\section*{Hydrogen purity criterion for reducing a metal halide to metal}

\subsection*{Statement}

Consider the deposition of a metal M from a gaseous halide, with X a halogen and $n$ the number of X atoms per molecule:
\begin{equation}
\mathrm{MX}_n(\mathrm{g})+\frac{n}{2}\,\mathrm{H}_2(\mathrm{g})\;\longrightarrow\;\mathrm{M(s)}+n\,\mathrm{HX(g)} .
\label{eq:reaction}
\end{equation}
Let $\Delta G^\circ$ be the standard Gibbs energy of this reaction at temperature $T$, per mole of $\mathrm{MX}_n$ consumed. The standard pressure is $p^\circ$ = 100 kPa. The reduced partial pressures at the growing surface are
\begin{equation}
m=\frac{p(\mathrm{MX}_n)}{p^\circ},\qquad
w=\frac{p(\mathrm{H}_2)}{p^\circ},\qquad
x=\frac{p(\mathrm{HX})}{p^\circ}.
\label{eq:reduced}
\end{equation}

\paragraph{Criterion.} Reaction (\ref{eq:reaction}) can deposit metal spontaneously if and only if
\begin{equation}
Q\equiv\frac{x^{n}}{m\,w^{n/2}}<K,\qquad K\equiv\exp\!\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:criterion}
\end{equation}

\paragraph{Purity form.} Let $a=w+x$ be the reduced pressure of hydrogen and hydrogen halide together, and let $h=w/a$ be the hydrogen purity, that is, the mole fraction of $\mathrm{H}_2$ in this pair of gases. At fixed $m$, $a$ and $T$, and for $0<h<1$, criterion (\ref{eq:criterion}) is equivalent to
\begin{equation}
h>h^{*}=\frac{4}{\left(b+\sqrt{b^{2}+4}\right)^{2}},\qquad
b=\frac{(Km)^{1/n}}{\sqrt{a}} .
\label{eq:purity}
\end{equation}

\paragraph{Premises.}
\begin{enumerate}
\item Temperature and total pressure are uniform and constant, and the only work is pressure--volume work.
\item The gases form an ideal mixture of ideal gases, and $m$, $w$ and $x$ are positive.
\item The deposit is pure M whose chemical potential equals the standard value $\mu^\circ_{\mathrm{M}}$.
\item Reaction (\ref{eq:reaction}) is the one net reaction considered, and no other reaction is coupled to it.
\end{enumerate}
The criterion concerns the direction of the reaction. The premises contain no rate law, so they give no growth rate.

\subsection*{Proof of the criterion}

\paragraph{Step 1: chemical potential of a gas.} For a pure ideal gas at constant temperature, $d\mu=V_{\mathrm m}\,dp$ with molar volume $V_{\mathrm m}=RT/p$. Integration from the standard pressure gives
\begin{equation}
\mu(p)=\mu^\circ+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'
=\mu^\circ+RT\ln\frac{p}{p^\circ}.
\label{eq:mu}
\end{equation}
In an ideal mixture of ideal gases each component has the chemical potential of the pure gas at its own partial pressure. Equation (\ref{eq:mu}) therefore holds for each gas in (\ref{eq:reaction}), with $p$ its partial pressure.

\paragraph{Step 2: Gibbs energy change on reaction.} Let the reaction advance by $d\xi$ moles. The amounts change by
\begin{equation}
dn_{\mathrm{M}}=d\xi,\quad dn_{\mathrm{HX}}=n\,d\xi,\quad
dn_{\mathrm{MX}_n}=-d\xi,\quad dn_{\mathrm{H}_2}=-\frac{n}{2}\,d\xi .
\label{eq:amounts}
\end{equation}
At constant temperature and pressure the Gibbs energy of the system changes by $dG=\sum_i\mu_i\,dn_i$. Hence $dG=\Delta G\,d\xi$, where
\begin{equation}
\Delta G=\mu_{\mathrm{M}}+n\mu_{\mathrm{HX}}-\mu_{\mathrm{MX}_n}-\frac{n}{2}\mu_{\mathrm{H}_2}.
\label{eq:affinity}
\end{equation}
Insert (\ref{eq:mu}) for the gases and $\mu_{\mathrm{M}}=\mu_{\mathrm{M}}^\circ$ for the solid. The standard terms add up to $\Delta G^\circ$, and the logarithms combine:
\begin{equation}
\Delta G=\Delta G^\circ+RT\left(n\ln x-\ln m-\frac{n}{2}\ln w\right)
=\Delta G^\circ+RT\ln Q .
\label{eq:isotherm}
\end{equation}
The metal contributes no factor to $Q$ because its chemical potential has the standard value.

\paragraph{Step 3: direction.} By the second law, a spontaneous change under premise 1 lowers the Gibbs energy, so $dG<0$. Deposition means $d\xi>0$ and thus needs $\Delta G<0$. Since $\Delta G^\circ=-RT\ln K$, equation (\ref{eq:isotherm}) becomes
\begin{equation}
\Delta G=RT\ln\frac{Q}{K},
\label{eq:ratio}
\end{equation}
which is negative exactly when $Q<K$. This proves (\ref{eq:criterion}). For $Q=K$ the metal is in equilibrium with the gas. For $Q>K$ the reverse reaction lowers the Gibbs energy, and HX can etch the metal.

\subsection*{Proof of the purity form}

Put $w=ha$ and $x=(1-h)a$ into the definition of $Q$:
\begin{equation}
Q=\frac{[(1-h)a]^{n}}{m\,(ha)^{n/2}}
=\frac{a^{n/2}}{m}\left(\frac{1-h}{\sqrt{h}}\right)^{n}.
\label{eq:Qh}
\end{equation}
Both sides of $Q<K$ are positive. Multiplying by $m/a^{n/2}$ and taking the $n$th root preserves the inequality and gives
\begin{equation}
f(h)\equiv\frac{1-h}{\sqrt{h}}<b .
\label{eq:f}
\end{equation}
The function $f$ falls strictly on $0<h<1$, because
\begin{equation}
f'(h)=-\frac{1+h}{2h^{3/2}}<0 .
\label{eq:fprime}
\end{equation}
It runs from infinity at $h\to0$ to zero at $h\to1$. There is therefore a single threshold $h^{*}$ with $f(h^{*})=b$, and (\ref{eq:f}) holds for $h>h^{*}$. With $s=\sqrt{h^{*}}$ the threshold equation reads
\begin{equation}
s^{2}+bs-1=0,\qquad
s=\frac{-b+\sqrt{b^{2}+4}}{2}=\frac{2}{b+\sqrt{b^{2}+4}} .
\label{eq:root}
\end{equation}
The positive root is taken because $s$ is a square root. The last form follows on multiplying numerator and denominator by $b+\sqrt{b^{2}+4}$. Squaring $s$ gives (\ref{eq:purity}).

\subsection*{Consequences}

\paragraph{A sufficient purity.} Since $\sqrt{b^{2}+4}>b$, the denominator in (\ref{eq:purity}) exceeds $4b^{2}$, and
\begin{equation}
h^{*}<\frac{1}{b^{2}}=\frac{a}{(Km)^{2/n}} .
\label{eq:bound}
\end{equation}
A purity below one that reaches this bound satisfies the criterion. The product $b^{2}h^{*}$ tends to one as $b\to\infty$, so the bound then becomes the threshold itself.

\paragraph{Effect of pressure.} The threshold $h^{*}$ falls as $b$ rises. A larger precursor pressure $m$ or a smaller pressure $a$ therefore relaxes the purity demand at fixed temperature. If all partial pressures are multiplied by a common factor $\lambda$, then
\begin{equation}
Q\longrightarrow\lambda^{n/2-1}Q .
\label{eq:scaling}
\end{equation}
For $n>2$, lowering all pressures together favours deposition.

\paragraph{Separated pulses.} Solved for the precursor pressure, the criterion is
\begin{equation}
m>\frac{x^{n}}{K\,w^{n/2}} .
\label{eq:precursor}
\end{equation}
If purging the precursor vapour while some HX remains brings $m$ below this limit, bare metal can be etched. If the halide is instead supplied by adsorbed $\mathrm{MX}_n$ units of chemical potential $\mu_{\mathrm{ads}}$, then $\mu_{\mathrm{ads}}$ replaces $\mu_{\mathrm{MX}_n}$ in (\ref{eq:affinity}). The derivation then goes through with $m$ replaced by
\begin{equation}
m_{\mathrm{ads}}=\exp\!\left(\frac{\mu_{\mathrm{ads}}-\mu^\circ_{\mathrm{MX}_n}}{RT}\right).
\label{eq:ads}
\end{equation}
The state of the adsorbed halide thus enters the hydrogen pulse as an effective precursor pressure.

\subsection*{Illustration: molybdenum from $\mathrm{MoCl}_5$ and $\mathrm{H}_2$}

Here $n=5$, and the reaction is
\begin{equation}
\mathrm{MoCl}_5(\mathrm{g})+\frac{5}{2}\,\mathrm{H}_2(\mathrm{g})\longrightarrow\mathrm{Mo(s)}+5\,\mathrm{HCl(g)} .
\label{eq:mo}
\end{equation}
The surface is at 700 K. The gas next to it contains $\mathrm{MoCl}_5$ at 10 Pa, and $\mathrm{H}_2$ and HCl at 1 kPa together. The model uses an assumed standard reaction Gibbs energy of −180 kJ/mol at this temperature.

The equilibrium constant is then $K$ = 2.70 × 10¹³, and (\ref{eq:purity}) gives $b$ = 770. The threshold purity is $h^{*}$ = 1.69 × 10⁻⁶: metal deposition is allowed when the mole fraction of $\mathrm{H}_2$ in the $\mathrm{H}_2$--HCl pair exceeds this value.

The threshold purity climbs by orders of magnitude as $\Delta G^\circ$ becomes less negative, then bends over and stays below one, while the bound (\ref{eq:bound}) follows it closely at strongly negative $\Delta G^\circ$ but later rises past one. The figure shows $h^{*}$ and $1/b^{2}$ against $\Delta G^\circ$ for $n=5$, with the temperature fixed at 700 K, the $\mathrm{MoCl}_5$ pressure at 10 Pa and the joint pressure of $\mathrm{H}_2$ and HCl at 1 kPa.

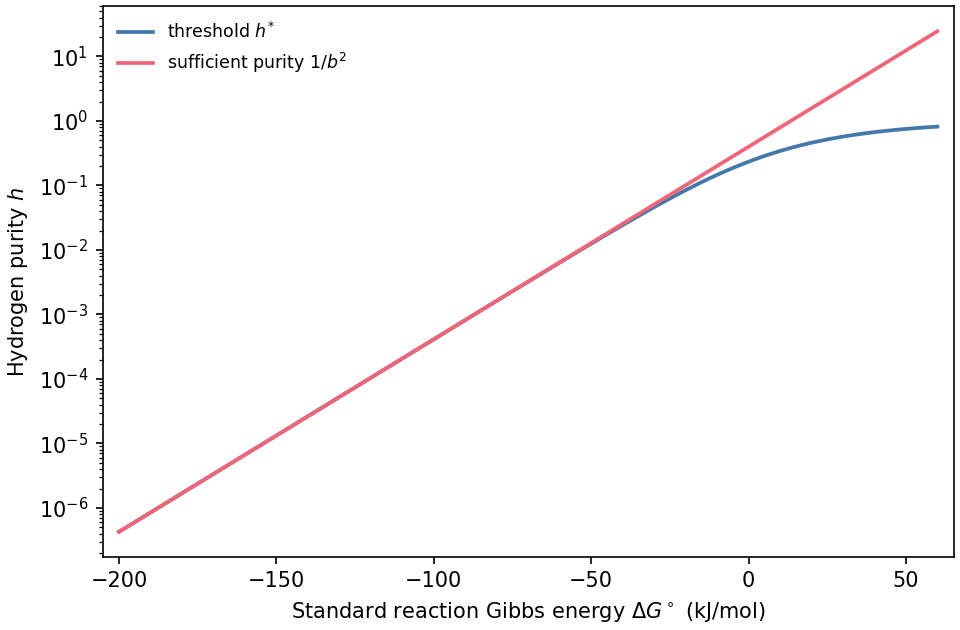

Take a hydrogen purity of $h$ = 0.99 at the surface, the remainder of the pair being HCl. Equation (\ref{eq:Qh}) gives $Q$ = 1.03 × 10⁻¹¹, which is below $K$. The reaction Gibbs energy (\ref{eq:isotherm}) is −327 kJ/mol, so deposition is the spontaneous direction in the model.

The same gas composition also gives a limit that does not use the assumed Gibbs energy. By (\ref{eq:isotherm}), deposition requires
\begin{equation}
\Delta G^\circ<-RT\ln Q ,
\label{eq:limit}
\end{equation}
and the right-hand side is 147 kJ/mol. This limit is positive: at the stated purity and pressures, reaction (\ref{eq:mo}) can deposit metal even with an unfavourable standard Gibbs energy, provided that it stays below the limit.